A phosphorus donor in silicon binds its electron in six conduction-band valleys at once, two each along $x$, $y$ and $z$. In each valley the state is a smooth envelope, nanometres wide, multiplied by a rapidly oscillating wave. The overlap $S$ of two donor states is therefore a sum of three parts, built up here for four separations $R$, in units of the lattice constant $a=0.543$ nm. The model uses effective-mass envelopes and gives all valleys equal weight, as in silicon without strain or a nearby interface.

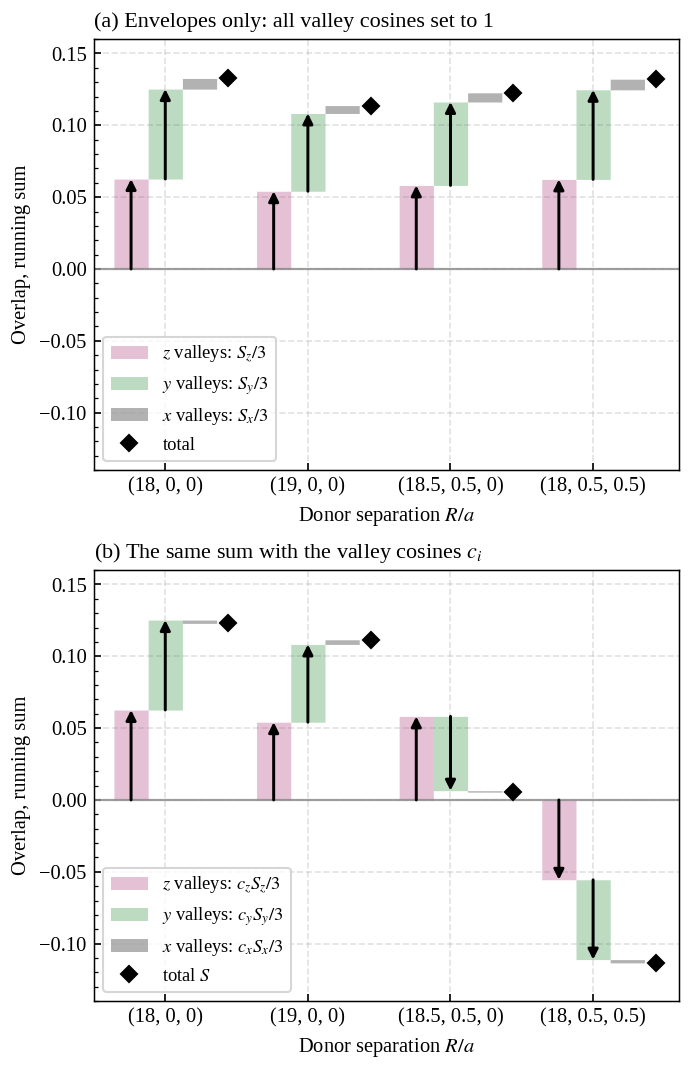

**The envelopes set the block sizes.** Start with panel (a), where the oscillations are switched off. An electron in a valley is heavy along the valley's own axis and light across it. Squeezing a heavy particle costs little kinetic energy, so the envelope is short along that axis: its decay length is 1.40 nm, against 2.44 nm across. The donors are separated almost entirely along $x$, the short direction of the $x$ valleys only. Hence the thin grey blocks beside the tall magenta and green ones. The four totals differ only modestly, as expected for smooth functions.

**The waves set the signs.** Moving a donor by $R$ shifts the phase of the wave in each valley. Opposite valleys acquire opposite phases, which combine into a factor $c_i=\cos(k_0R_i)$, where $i$ is $x$, $y$ or $z$ and $k_0=0.85\,(2\pi/a)$ is the valley position. Panel (b) multiplies each block by its factor.

**Along the axis, little happens.** In the first two groups $R_y=R_z=0$, so the tall blocks keep $c_y=c_z=1$. Only the grey block feels the phase. The heavy mass has already shrunk the very contribution whose phase winds along the line between the donors, so a full lattice constant of extra distance is harmless.

**Sideways, half a lattice constant is enough.** In the third group $R_y=a/2$ gives a phase of $0.85\pi$ and $c_y=-0.89$. The green arrow turns round, while the magenta one still points up. Read the height of the magenta block and take $1-0.89=0.11$ of it: that is where the green arrow ends. Compare the diamond beside it with its partner in panel (a), and you have the strength of the interference.

**Two reversals restore the size.** In the fourth group $R_z=a/2$ as well, so both tall blocks point down and add again.

**Exchange keeps the size and loses the sign.** The singlet–triplet splitting is quadratic in the factors $c_i$, so reversing all the large contributions together hardly matters. Calculated with similar envelopes, the fourth pair retains 83% of the first pair's exchange; the third retains about 1% in magnitude. What decides is whether the two tall blocks point the same way.